# Frequency shift and stability limit of the Verlet integrator

**Problem.** A harmonic mode of mass $m$, spring constant $k$ and angular frequency $\omega=\sqrt{k/m}$ obeys $\ddot q=-\omega^2q$. Its displacement $q$ and velocity $v$ are advanced with a constant step $h>0$ by the velocity Verlet scheme

$$v_{n+1/2}=v_n-\tfrac h2\omega^2q_n,\qquad q_{n+1}=q_n+h\,v_{n+1/2},\qquad v_{n+1}=v_{n+1/2}-\tfrac h2\omega^2q_{n+1}.$$

Find the numerical frequency $W$ and the stability limit. Derive the limiting behaviour in step, run length and mass, locate the crossovers, and evaluate them for the optical phonon of crystalline silicon.

**Premises.** The force is linear, there is no damping or thermostat, and the arithmetic is free of rounding. The scheme is called stable if every initial state gives a bounded sequence $(q_n,v_n)$. The phonon is modelled as one such mode with the compiled transverse optical wavenumber $\tilde\nu$ = 517 cm⁻¹ (300 K, Ioffe Institute), so that $\omega=2\pi c\tilde\nu$, with $c$ the speed of light. The numbers below belong to this harmonic model.

## 1. Dimensional analysis

*Which combinations of the parameters control the result?*

Mass and spring constant enter the scheme through $\omega$. Because the scheme is linear, the amplitude multiplies the whole solution and cannot affect a frequency or a growth rate. The remaining quantities $\omega$, $h$ and the elapsed time $t$ involve the single dimension of time, so they form two independent groups:

$$x=\omega h,\qquad n=t/h .$$

Every step applies the same map. Hence $W/\omega$ is a function of $x$, and a stability limit has the form $h_c=\text{const}/\omega$.

For silicon, $\omega/2\pi$ = 15.5 THz, $\omega$ = 97.4 rad/ps, and the period is $T=2\pi/\omega$ = 64.5 fs.

## 2. The numerical frequency

*Solve the scheme for $0<x<2$.*

With $u=v/\omega$, the three substeps act on the column $(q,u)$ as the matrix

$$M=\begin{pmatrix}1&0\\-x/2&1\end{pmatrix}\begin{pmatrix}1&x\\0&1\end{pmatrix}\begin{pmatrix}1&0\\-x/2&1\end{pmatrix}=\begin{pmatrix}1-x^2/2&x\\-x(1-x^2/4)&1-x^2/2\end{pmatrix}.$$

Its determinant is 1 and its trace is $2-x^2$, so its eigenvalues satisfy

$$\lambda^2-(2-x^2)\lambda+1=0. \tag{1}$$

For $0<x<2$ the roots are $e^{\pm i\theta}$ with $\cos\theta=1-x^2/2$. By convention we take $0<\theta<\pi$ and define $W=\theta/h$. The identity $1-\cos\theta=2\sin^2(\theta/2)$ then gives

$$\boxed{\sin\frac{Wh}{2}=\frac{\omega h}{2}},\qquad \frac W\omega=\frac2x\arcsin\frac x2 . \tag{2}$$

Put $s=\sqrt{1-x^2/4}=\cos(\theta/2)$, so that $\sin\theta=xs$. The off-diagonal entries of $M$ become $\sin\theta/s$ and $-s\sin\theta$. Induction with the addition theorems yields

$$M^n=\begin{pmatrix}\cos n\theta&s^{-1}\sin n\theta\\-s\sin n\theta&\cos n\theta\end{pmatrix}. \tag{3}$$

All entries are bounded in $n$, so the scheme is stable in this range.

## 3. The stability limit

*Examine $x=2$ and $x>2$.*

At $x=2$ the eigenvalue $-1$ is double, and

$$M=\begin{pmatrix}-1&2\\0&-1\end{pmatrix},\qquad M^n=(-1)^n\begin{pmatrix}1&-2n\\0&1\end{pmatrix}.$$

Thus $q_n=(-1)^n(q_0-nhv_0)$, which grows linearly whenever $v_0\ne0$.

For $x>2$ both roots of (1) are real and negative. Writing them as $-e^{\pm\kappa}$ with $\kappa>0$ gives $2\cosh\kappa=x^2-2$, or

$$\cosh\frac\kappa2=\frac x2 . \tag{4}$$

The component of the state along the growing eigenvector changes sign and is multiplied in magnitude by $e^\kappa$ at each step. The three cases together show that the scheme is stable if and only if

$$\boxed{\omega h<2},\qquad\text{that is,}\qquad h<h_c=\frac2\omega=\frac T\pi .$$

For silicon, $h_c$ = 20.5 fs. A step of 21 fs has $x$ = 2.045 and $\kappa$ = 0.424. The growing component then increases by a factor $G$ = 1000 every $\ln G/\kappa$ = 16.3 steps.

## 4. Small steps

*Expand the relative shift $\delta=W/\omega-1$ and invert the expansion.*

Inserting the arcsine series in (2) gives

$$\frac W\omega=\sum_{j=0}^\infty\binom{2j}{j}\frac{x^{2j}}{16^j(2j+1)}=1+\frac{x^2}{24}+\frac{3x^4}{640}+O(x^6). \tag{5}$$

Every coefficient is positive. The numerical mode therefore oscillates faster than the continuous one, $\delta$ increases with $x$, and $x^2/24$ is a lower bound on $\delta$. As $x\to2$, $\delta$ rises to $\pi/2-1$ = 0.571.

The ratio of the quartic to the quadratic term is $9x^2/80$. It reaches one tenth at $x=2\sqrt2/3$, which for silicon is $h$ = 9.68 fs.

For a prescribed shift $\delta_0\ll1$, write $24\delta_0=x^2(1+9x^2/80+\dots)$ and substitute $x^2\approx24\delta_0$ in the bracket:

$$h=\frac{\sqrt{24\delta_0}}{\omega}\left[1-\frac{27}{20}\delta_0+O(\delta_0^2)\right]. \tag{6}$$

A tolerance $\delta_0$ = 0.001 requires $h\le$ 1.59 fs, which is a fraction 0.0774 of the stability limit.

## 5. The neighbourhood of the threshold

*Find the behaviour for $x=2(1\mp\epsilon)$ with $0<\epsilon\ll1$.*

Below the threshold put $\theta=\pi-\varphi$. Equation (2) becomes $\cos(\varphi/2)=1-\epsilon$, or $\sin^2(\varphi/4)=\epsilon/2$. Above it, (4) becomes $\sinh^2(\kappa/4)=\epsilon/2$. Expanding the inverse functions gives

$$\varphi=\sqrt{8\epsilon}\left[1+\frac{\epsilon}{12}+O(\epsilon^2)\right],\qquad \kappa=\sqrt{8\epsilon}\left[1-\frac{\epsilon}{12}+O(\epsilon^2)\right]. \tag{7}$$

So $W$ approaches $\pi/h$, two steps per numerical period, with a square-root singularity. The growth exponent starts from zero with the same square root.

**Crossover in step.** The small-step form $\theta\approx x+x^3/24$ lies below the true angle by an amount that increases with $x$. The threshold form $\theta\approx\pi-2\sqrt{2-x}$ lies above it by an amount that decreases with $x$. Both statements follow from the positive coefficients of the arcsine series. The two errors are therefore equal at a single point, found numerically at $x$ = 1.42, where each is 0.040 rad. For silicon this is $h$ = 14.6 fs; at larger stable steps the threshold form is the closer one.

The reduced step $x=\omega h$ runs across the whole stable range in the figure, which compares the exact phase advance per step, $\theta=Wh$, with its two limiting forms and holds for any mode. The exact curve rises above the line $\theta=x$ of the continuous motion and reaches $\pi$ with a vertical tangent at $x=2$. It lies between the two approximations, closer to the small-step form below $x$ = 1.42 and closer to the threshold form above.

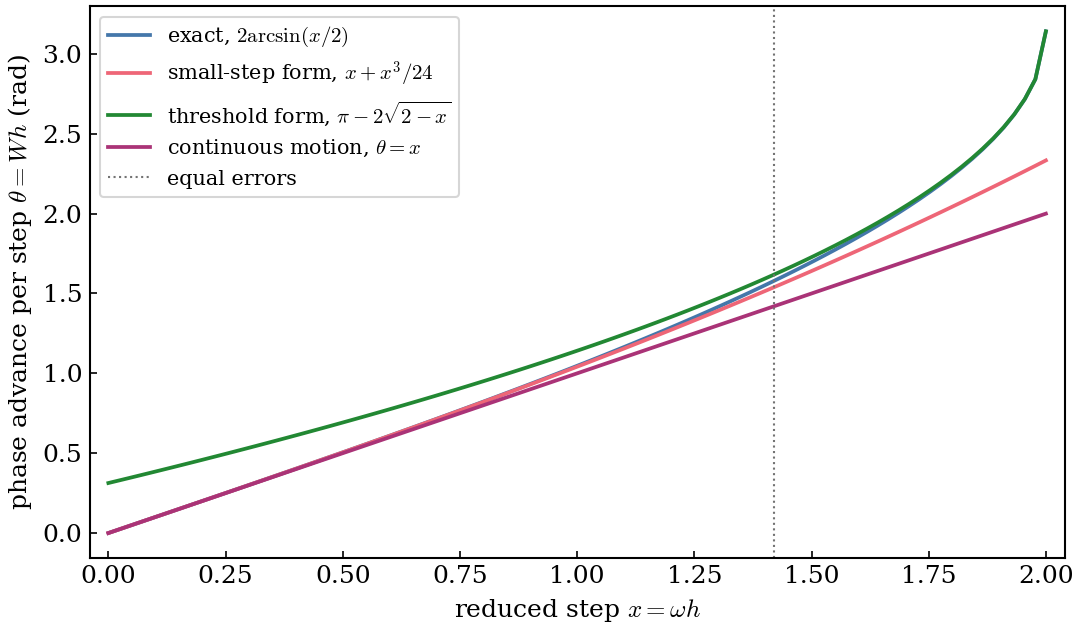

**Crossover in step number.** Start from $q_0=0$, so that $q_n=(M^n)_{12}u_0$. By the Cayley–Hamilton theorem, $q_{n+1}=(2-x^2)q_n-q_{n-1}$, with $q_1=xu_0$. The solutions below and above the threshold are

$$(-1)^{n+1}\frac{q_n}{u_0}=\frac{\sin n\varphi}{\sin(\varphi/2)}\qquad\text{and}\qquad(-1)^{n+1}\frac{q_n}{u_0}=\frac{\sinh n\kappa}{\sinh(\kappa/2)} .$$

For $n^2\epsilon\ll1$, inserting (7) reduces them to

$$(-1)^{n+1}\frac{q_n}{u_0}=2n\left[1\mp\frac{(4n^2-1)\epsilon}{3}+\dots\right],$$

with the upper sign on the stable side. Both sides thus begin with the linear growth found at $x=2$. They separate when $n\varphi$ or $n\kappa$ reaches order one, at $n_*=1/\sqrt{8\epsilon}$. For $\epsilon$ = 0.0001 this is $n_*$ = 35.4 steps. Beyond $n_*$ the stable solution beats within the bound $|u_0|/s$, while the unstable one grows exponentially.

## 6. Large steps

*Find the growth for $x\gg2$ and the largest growth rate per unit time.*

Equation (4) gives $e^{\kappa/2}=\tfrac x2\left(1+\sqrt{1-4/x^2}\right)=x\left[1-x^{-2}+O(x^{-4})\right]$, so

$$\kappa=2\ln x-\frac2{x^2}+O(x^{-4}). \tag{8}$$

The amplification per step tends to $x^2$. The rate per unit simulated time, $\Gamma=\kappa/h$, vanishes both at the threshold and as $x\to\infty$.

With $a=\kappa/2$ we have $x=2\cosh a$ and $\Gamma/\omega=a/\cosh a$. The maximum lies at the single positive root of $a\tanh a=1$, where $x$ = 3.62 and $\Gamma/\omega$ = 0.663. For silicon it occurs at $h$ = 37.2 fs, with $1/\Gamma$ = 15.5 fs.

## 7. Energy error

*Show that the energy is bounded for a stable step, and find the limits of the bound.*

The mode energy is $E=\tfrac12m\omega^2(q^2+u^2)$. Direct multiplication shows that $M^{\mathsf T}DM=D$ for $D=\mathrm{diag}(1-x^2/4,\,1)$. The scheme therefore conserves

$$\tilde E=\tfrac12m\omega^2\left[\left(1-\frac{x^2}{4}\right)q^2+u^2\right].$$

This form is positive definite for $x<2$, and in that range $\tilde E\le E_n\le\tilde E/s^2$ for all $n$. For the two basic initial states, (3) gives

$$\frac{E_n}{E_0}=1-\frac{x^2}{4}\sin^2n\theta\quad(v_0=0),\qquad \frac{E_n}{E_0}=1+\frac{x^2}{4-x^2}\sin^2n\theta\quad(q_0=0).$$

At small $x$ the relative width of the energy band is $x^2/4$ to leading order, six times the relative frequency shift. Near the threshold the ratio of the bounds diverges:

$$\frac1{s^2}=\frac{1}{\epsilon(2-\epsilon)}=\frac1{2\epsilon}\left(1+\frac\epsilon2+\dots\right).$$

The width of the band equals its lower edge at $x=\sqrt2$. There $\theta=\pi/2$, which is four steps per numerical period, and for silicon $h$ = 14.5 fs.

## 8. Short and long runs

*Find how the trajectory error depends on the elapsed time.*

The numerical phase leads the continuous one by $\Delta=(W-\omega)t=\delta\,\omega t$. The lead reaches one radian at the dephasing time

$$t_\Delta=\frac1{\omega\delta}=\frac{24}{\omega^3h^2}\left[1-\frac{9x^2}{80}+O(x^4)\right]. \tag{9}$$

For a start from rest, the displacement error at $t=nh$ is

$$q_0(\cos Wt-\cos\omega t)=-2q_0\sin\frac{(W+\omega)t}{2}\,\sin\frac\Delta2 .$$

For $t\ll t_\Delta$ its envelope is $|q_0|\Delta\,(1-\Delta^2/24+\dots)$, proportional to $h^2t$ at leading order. At $t=\pi t_\Delta$ the envelope reaches $2|q_0|$, and it then repeats with period $2\pi t_\Delta$.

Equations (2) and (9) give the following values for silicon. The product $\tilde\nu\delta$ is the shift in wavenumber.

| $h$ (fs) | $x$ | $\delta$ | $x^2/24$ | $\tilde\nu\delta$ (cm⁻¹) | $t_\Delta$ (ps) |
|---|---|---|---|---|---|
| 1 | 0.0974 | 3.96 × 10⁻⁴ | 3.95 × 10⁻⁴ | 0.205 | 26.0 |
| 2 | 0.195 | 0.00159 | 0.00158 | 0.821 | 6.47 |
| 5 | 0.487 | 0.0102 | 0.00988 | 5.25 | 1.01 |
| 10 | 0.974 | 0.0444 | 0.0395 | 23.0 | 0.231 |
| 20 | 1.95 | 0.378 | 0.158 | 195 | 0.0272 |

In the first row, a mode started from rest keeps its energy within 0.237 % of the initial value, yet it is in antiphase with the continuous solution after 81.6 ps. A small energy error therefore does not imply a small trajectory error.

A phase tolerance $\Delta_0$ over a run of length $t$ requires $\delta\le\Delta_0/(\omega t)$. For $\omega t\gg\Delta_0$, equation (6) gives the largest step and the least number of steps:

$$h\approx\sqrt{\frac{24\Delta_0}{\omega^3t}},\qquad n\approx\frac{(\omega t)^{3/2}}{\sqrt{24\Delta_0}} .$$

The number of steps grows as $t$ at fixed frequency tolerance and as $t^{3/2}$ at fixed phase tolerance. The two requirements coincide at $t_\times=\Delta_0/(\omega\delta_0)$, and the phase requirement is the stricter one for longer runs.

With $\Delta_0$ = 0.1 rad and $\delta_0$ = 0.001, the crossover is $t_\times$ = 1.03 ps. A run of 100 ps lies beyond it and needs $h\le$ 0.161 fs, or 6.20 × 10⁵ steps.

## 9. Heavy and light masses

*Vary $m$ at fixed $k$ and $h$.*

Since $x^2=kh^2/m$, the scheme is stable for $m>m_c=kh^2/4$. Substituting $x^2=4m_c/m$ in (5) and (8) gives the two limits

$$\delta=\frac{m_c}{6m}+\frac{3}{40}\left(\frac{m_c}{m}\right)^2+\dots\quad(m\gg m_c),\qquad \kappa=\ln\frac{4m_c}{m}-\frac{m}{2m_c}+\dots\quad(m\ll m_c).$$

Assume that the model oscillator carries the mass of a silicon atom, 28.085 amu, so that $k=m\omega^2$ = 442 N/m. At $h$ = 5 fs the critical mass is 1.66 amu. A hydrogen mass of 1.008 amu on the same assumed spring lies below it. The limit $h_c=2\sqrt{m/k}$ of this light model oscillator is 3.89 fs.

## 10. Many modes

*Extend the limit to a harmonic crystal.*

Take a crystal whose rigid translations have been removed and whose normal frequencies are all positive. The transformation to normal coordinates is linear and independent of time, so it splits the Verlet scheme into one copy of the map $M$ per mode. Every copy must be stable, which requires

$$h<\frac{2}{\omega_{\max}} .$$

If the optical mode is assumed to be the highest of the model crystal, the limit for the whole crystal is 20.5 fs.

A lower mode with $\omega=r\omega_{\max}$ has $x<2r$ at any stable step. Because $\delta$ increases with $x$, its shift obeys

$$\delta<\frac{\arcsin r}{r}-1=\frac{r^2}{6}+O(r^4).$$

For $r=1/10$ the relative shift stays below 0.00167 at every stable step, while that of the highest mode approaches 0.571 as $h\to h_c$.